# Thomson–Whiddington slowing: comments on the law and its dose along the path

An electron enters a solid with kinetic energy $E_0$ and has energy $E(s)$ after a path length $s$, measured along its track. Write $S=-dE/ds>0$ for the energy lost per unit path. The lines under comment are

$$S=\frac{C}{E},\qquad E^2=E_0^2-2Cs,\qquad R=\frac{E_0^2}{2C},\qquad S(s)=\frac{E_0}{2R\sqrt{1-s/R}} .$$

The premises are these.

- The electron is non-relativistic, so $E=\tfrac12 mv^2$.
- Its many discrete losses are replaced by their mean rate (continuous slowing down), so that $E$ is a smooth function of $s$.
- The solid is homogeneous, with $n$ electrons per unit volume.
- The mean rate follows Bethe's formula, and its logarithm is then replaced by a constant.

SI units are used, with $\kappa=q^2/(4\pi\varepsilon_0)$ and $q$ the elementary charge.

## On "$S=C/E$": where the inverse energy comes from

Take one target electron, free and at rest, and let the incoming electron pass with impact parameter $b$. Treat the two as classical and distinguishable. The relative motion has reduced mass $m/2$ and initial speed $v$. Rutherford's relation for the deflection angle $\theta$ in the centre-of-mass frame is

$$\tan\frac{\theta}{2}=\frac{\kappa}{(m/2)v^2\,b}=\frac{\kappa}{E\,b},$$

because $(m/2)v^2=E$.

In that frame each electron has speed $v/2$ before and after the collision. The velocity of the target electron turns through $\theta$, so it changes by $2(v/2)\sin(\theta/2)=v\sin(\theta/2)$. The target was at rest in the laboratory, and this change is therefore its final laboratory speed. The energy transferred is

$$W(b)=E\sin^2\frac{\theta}{2}=\frac{E}{1+(Eb/\kappa)^2}.$$

On a path $ds$ the mean number of target electrons with impact parameter between $b$ and $b+db$ is $n\,2\pi b\,db\,ds$. Adding their mean losses up to a cutoff $b_{\max}$ gives

$$S=n\int_0^{b_{\max}}W(b)\,2\pi b\,db=\frac{2\pi n\kappa^2}{E}\cdot\frac12\ln\!\left[1+\left(\frac{E\,b_{\max}}{\kappa}\right)^2\right].$$

The factor $1/E$ thus comes from the collision dynamics. The cutoff enters through the logarithm.

Bethe's formula for electrons has the same prefactor. Its conditions are the first Born approximation and an energy well above the binding energies of the target electrons:

$$S=\frac{K}{E}\,L(E),\qquad K=2\pi n\kappa^2,\qquad L(E)=\ln\frac{E}{E_J},\qquad E_J=J\sqrt{\frac{2}{e}} .$$

Here $J$ is the mean excitation energy of the solid, and $e$ is the base of natural logarithms. Replacing $L(E)$ by a constant $\bar L$ gives the first line under comment, with

$$C=K\bar L .$$

The dimension of $C$ is energy squared per length.

## On "the logarithm is held constant": what is dropped

Differentiate the logarithm of Bethe's formula:

$$\frac{d\ln S}{d\ln E}=-1+\frac{d\ln L}{d\ln E}=-1+\frac{1}{L}.$$

The constant-logarithm law has $-1$ on the right. Holding $L$ constant therefore drops $1/L$ against $1$ in the local exponent.

The same line settles whether the loss rises as the electron slows. With the full logarithm, $S$ increases with falling $E$ as long as $L>1$, which means $E>eE_J$. At $E=eE_J$ the Bethe expression has a maximum. The unlimited rise of $C/E$ as $E\to0$ therefore belongs to the constant logarithm, while the rise above $eE_J$ is shared by both expressions.

## On "$E^2=E_0^2-2Cs$": the integration and its sign

Multiply $dE/ds=-C/E$ by $2E$:

$$2E\frac{dE}{ds}=\frac{d(E^2)}{ds}=-2C .$$

The right side is constant. Integration from $0$ to $s$, with $E(0)=E_0$, gives

$$E^2(s)-E_0^2=-2Cs .$$

Kinetic energy is not negative, so the positive root is taken:

$$E(s)=\sqrt{E_0^2-2Cs}.$$

For $E>0$ the function $C/E$ is smooth, and the differential equation has one solution through the initial value. The root just found is that solution. In terms of speed, $E^2=m^2v^4/4$ turns the law into

$$v_0^4-v^4=\frac{8C}{m^2}\,s .$$

It is the square of the energy that falls linearly with path. Equal steps of path remove equal amounts of $E^2$, and the corresponding steps in $E$ grow as $E$ falls.

## On "$R=E_0^2/(2C)$": why the range is finite

Set $E=0$ in the integrated law. This happens at

$$R=\frac{E_0^2}{2C},$$

and the solution ends there. The same value follows from adding up the path spent in each energy interval:

$$R=\int_0^{E_0}\frac{dE}{S}=\int_0^{E_0}\frac{E}{C}\,dE=\frac{E_0^2}{2C}.$$

The integrand $E/C$ vanishes at low energy. The divergence of $S$ at the end of the track therefore shortens the last stretch of path and leaves the range finite.

Dividing the integrated law by $E_0^2$ removes $C$:

$$\frac{E}{E_0}=\sqrt{1-\frac{s}{R}} .$$

The fraction of the path spent above an energy $E$ is $1-(E/E_0)^2$. Three quarters of the path are spent above half the initial energy.

## On "the loss per path": a factor of two that is easily misplaced

Insert $E(s)$ and $C=E_0^2/(2R)$ into $S=C/E$:

$$S(s)=\frac{E_0^2}{2R}\cdot\frac{1}{E_0\sqrt{1-s/R}}=\frac{E_0}{2R\sqrt{1-s/R}} .$$

At the entrance this is

$$S(0)=\frac{E_0}{2R},$$

which is half the mean loss $E_0/R$ along the whole track. Estimating the entrance loss as $E_0/R$ makes it too large by a factor of two.

The derivative

$$\frac{dS}{ds}=\frac{E_0}{4R^2}\left(1-\frac{s}{R}\right)^{-3/2}>0$$

shows that the loss rises along the entire track. The inverse square root diverges at $s=R$, yet its integral is finite:

$$\int_0^R S\,ds=\frac{E_0}{2}\int_0^1\frac{du}{\sqrt{1-u}}=E_0 .$$

All the initial energy is accounted for. The part deposited in the last fraction $f$ of the path is the energy still present at its start, $E_0\sqrt f$. The last quarter of the path thus receives half the energy.

## On "dose": from path to depth

Two quantities share the word dose. The exposure dose $Q$ is the incident charge per area. The absorbed dose $w$ is taken here as the deposited energy per volume.

Let $\mu(s)$ be the cosine between the track and the inward surface normal. The depth is

$$z(s)=\int_0^s\mu(s')\,ds' ,\qquad |\mu|\le1,$$

so that $|z|\le s\le R$. The range along the path is an upper bound on the depth reached. A track that crosses a thin layer $dz$ at cosine $\mu\neq0$ has a path $dz/|\mu|$ in it and loses $S\,dz/|\mu|$ there. The slowing law supplies $S$. The function $\mu(s)$ has to come from a treatment of the deflections.

For a broad beam at normal incidence, add two premises: the tracks are straight, and the lost energy stays where it is lost. Then $\mu=1$ and $z=s$. With $Q/q$ electrons per area,

$$w(z)=\frac{Q}{q}\,S(z)=\frac{Q}{q}\,\frac{E_0}{2R\sqrt{1-z/R}} .$$

The divergence at $z=R$ gives no infinite energy in any layer. A layer of thickness $\delta$ that ends at $z=R$ receives $(Q/q)E_0\sqrt{\delta/R}$ per area, and this tends to zero with $\delta$.

## On "resist and substrate": joining two media

Let a resist of thickness $t$ with constant $C_1$ lie on a substrate with constant $C_2$, and let the track cross the resist along its normal. Energy is continuous at the interface, and $E^2$ falls linearly in each medium. In the substrate, for $s\ge t$,

$$E^2=E_0^2-2C_1t-2C_2(s-t).$$

With $R_i=E_0^2/(2C_i)$ and $t<R_1$, setting $E=0$ gives the path left in the substrate:

$$s-t=\frac{E_0^2-2C_1t}{2C_2}=R_2\left(1-\frac{t}{R_1}\right).$$

The fractions of range used in the two media add up to one. The loss $S=C/E$ jumps at the interface by the factor $C_2/C_1$, because $E$ does not jump.

## On "constant": which constant to take

Choose a lower energy $E_c>E_J$ and require that the constant-logarithm law give the same path from $E_0$ to $E_c$ as Bethe's formula:

$$\frac{E_0^2-E_c^2}{2K\bar L}=\frac1K\int_{E_c}^{E_0}\frac{E\,dE}{L(E)} .$$

This makes $1/\bar L$ the average of $1/L$ with weight $E$, so $\bar L$ lies between $L(E_c)$ and $L(E_0)$.

The integral has a closed form. Put $y=\ln(E/E_J)$, so that $E=E_Je^{y}$ and $dE=E\,dy$. Then

$$\int_{E_c}^{E_0}\frac{E\,dE}{L(E)}=E_J^2\int_{L(E_c)}^{L(E_0)}\frac{e^{2y}}{y}\,dy=E_J^2\left[\mathrm{Ei}\big(2L(E_0)\big)-\mathrm{Ei}\big(2L(E_c)\big)\right],$$

where $\mathrm{Ei}$ is the exponential integral, with $d\,\mathrm{Ei}(x)/dx=e^x/x$. Therefore

$$\bar L=\frac{E_0^2-E_c^2}{2E_J^2\left[\mathrm{Ei}\big(2L(E_0)\big)-\mathrm{Ei}\big(2L(E_c)\big)\right]} .$$

The two laws agree on the path at $E_0$ and at $E_c$. Between these energies the difference of the paths is

$$s_{\text{const}}(E)-s_{\text{Bethe}}(E)=\frac1K\int_E^{E_0}E'\left[\frac1{\bar L}-\frac1{L(E')}\right]dE' .$$

The bracket is positive where $L>\bar L$, at high energy, and negative where $L<\bar L$, at low energy. It changes sign once because $L$ increases with energy. As $E$ falls from $E_0$, the difference grows from zero and then returns to zero at $E_c$. It is positive in between: the constant-logarithm law places each intermediate energy somewhat further along the track.

The local losses at equal energy have the ratio $S_{\text{Bethe}}/S_{\text{const}}=L(E)/\bar L$. The constant logarithm understates the loss near the entrance and overstates it near the end.

## Numerical illustration: 20 keV electrons in a silicon model

The model target consists of silicon atoms with 14 electrons each. Its atomic density is assumed to be 5 × 10²² cm⁻³ and its mean excitation energy is assumed to be $J=$ 170 eV. The results below are those of this model. The matching energy is chosen as $E_c=$ 1 keV.

**The constant.** The electron density is $n=$ 7.00 × 10²³ cm⁻³, which gives $K=$ 9120 eV²/nm. With $E_J=$ 146 eV, the Bethe logarithm is 4.92 at $E_0$ and 1.93 at $E_c$. The matched value is $\bar L=$ 4.36, so that

$C=K\bar L=$ 3.98 × 10⁴ eV²/nm.

The maximum of the Bethe loss lies at $eE_J=$ 396 eV. This is below $E_c$, so both expressions for the loss rise throughout the matched interval.

The constant-logarithm loss $C/E$ is compared with the Bethe loss $KL(E)/E$ at equal energy, for the silicon model with $J=$ 170 eV and the matched $\bar L=$ 4.36 held fixed. The curves cross at 11.4 keV, where $L=\bar L$, and separate increasingly towards lower energy. Below $eE_J$ the Bethe loss falls with decreasing energy, while $C/E$ continues to rise.

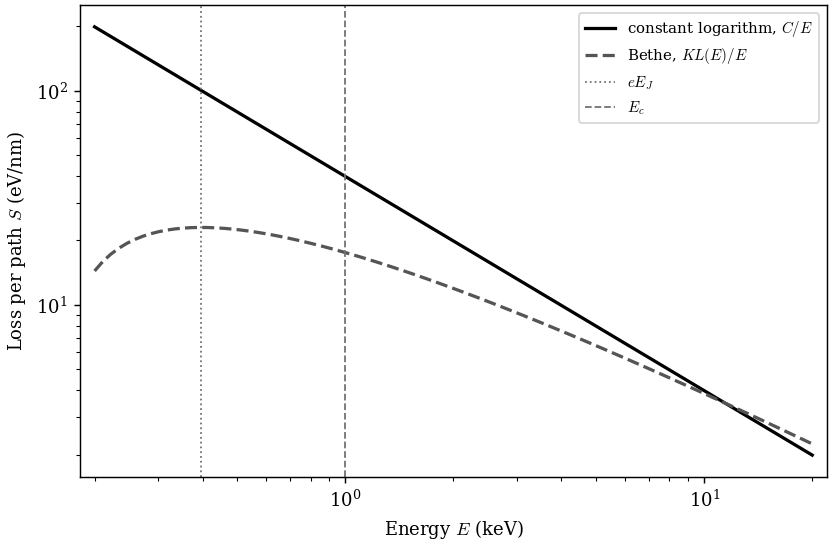

**Range and entrance loss.** The range along the path is

$R=E_0^2/(2C)=$ 5030 nm,

and the entrance loss is

$S(0)=E_0/(2R)=$ 1.99 eV/nm.

**Along the track.** The last column compares the Bethe loss with the constant-logarithm loss at the same energy.

| $s/R$ | $s$ (nm) | $E$ (keV) | $S=C/E$ (eV/nm) | $L(E)/\bar L$ |
|---|---|---|---|---|
| 0 | 0 | 20 | 1.99 | 1.13 |
| 1/4 | 1260 | 17.3 | 2.30 | 1.10 |
| 1/2 | 2510 | 14.1 | 2.81 | 1.05 |
| 3/4 | 3770 | 10 | 3.98 | 0.969 |
| 15/16 | 4710 | 5 | 7.96 | 0.810 |

With the full logarithm, the energy in the last row is reached after 4580 nm. The constant-logarithm law puts it at 4710 nm, further along the track, as the sign argument requires.

**Absorbed dose at the entrance.** For an exposure dose $Q=$ 10⁻⁴ C/cm² at normal incidence, with the straight-track and local-deposition premises,

$w(0)=(Q/q)\,S(0)=$ 1990 J/cm³.

At three quarters of the range the same formula gives twice this value, 3980 J/cm³.